# Second-neighbour exchange from a zone-boundary dip

A model simple-cubic Néel antiferromagnet with spin $S=1$ is treated in linear spin-wave theory. Nearest neighbours couple through $J_1<0$, second neighbours through an unknown $J_2$ (positive means ferromagnetic, each pair counted once). $K$ is the easy-axis single-ion anisotropy. The candidate has panel (b) and must find $J_2$.

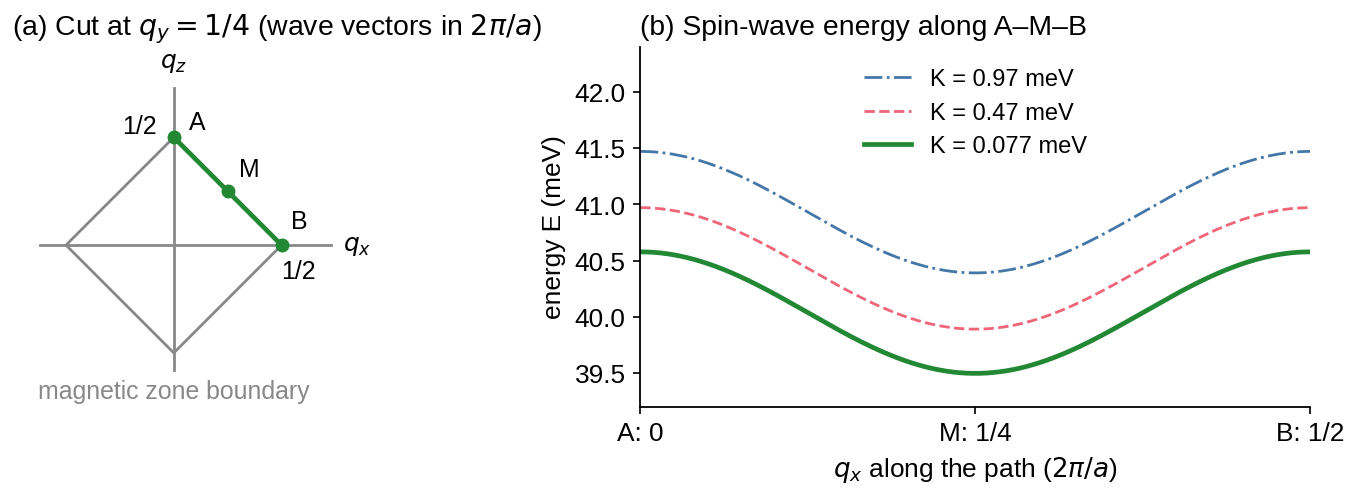

**Examiner:** What does $J_1$ contribute to the dip at M?

**Student:** Nothing. Along A–M–B, $\cos 2\pi q_y=0$ and the other two cosines cancel. The nearest-neighbour sum vanishes, so the sublattices decouple and $J_1$ gives only a constant, $6S|J_1|$.

**Examiner:** So the dip gives you $J_2$?

**Student:** Only once $K$ is known. Anisotropy stiffens the modes, so it must change the depth.

**Examiner:** Measure A to M on the solid curve, then on the dash-dotted one.

**Student:** The same drop. $K$ lifts the whole curve rigidly, so I don't need it. What varies is the second-neighbour term, $4SJ_2\cos^2(2\pi q_x)$.

**Examiner:** Then finish.

**Student:** The cosine squared falls from 1 at A to 0 at M, so the drop is $4SJ_2$. A quarter of what I just measured is a little under 0.3 meV.

**Examiner:** And its sign?

**Student:** Positive, since M lies below A. $J_2$ is ferromagnetic and supports the Néel order.

The run behind this needed 0.44 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
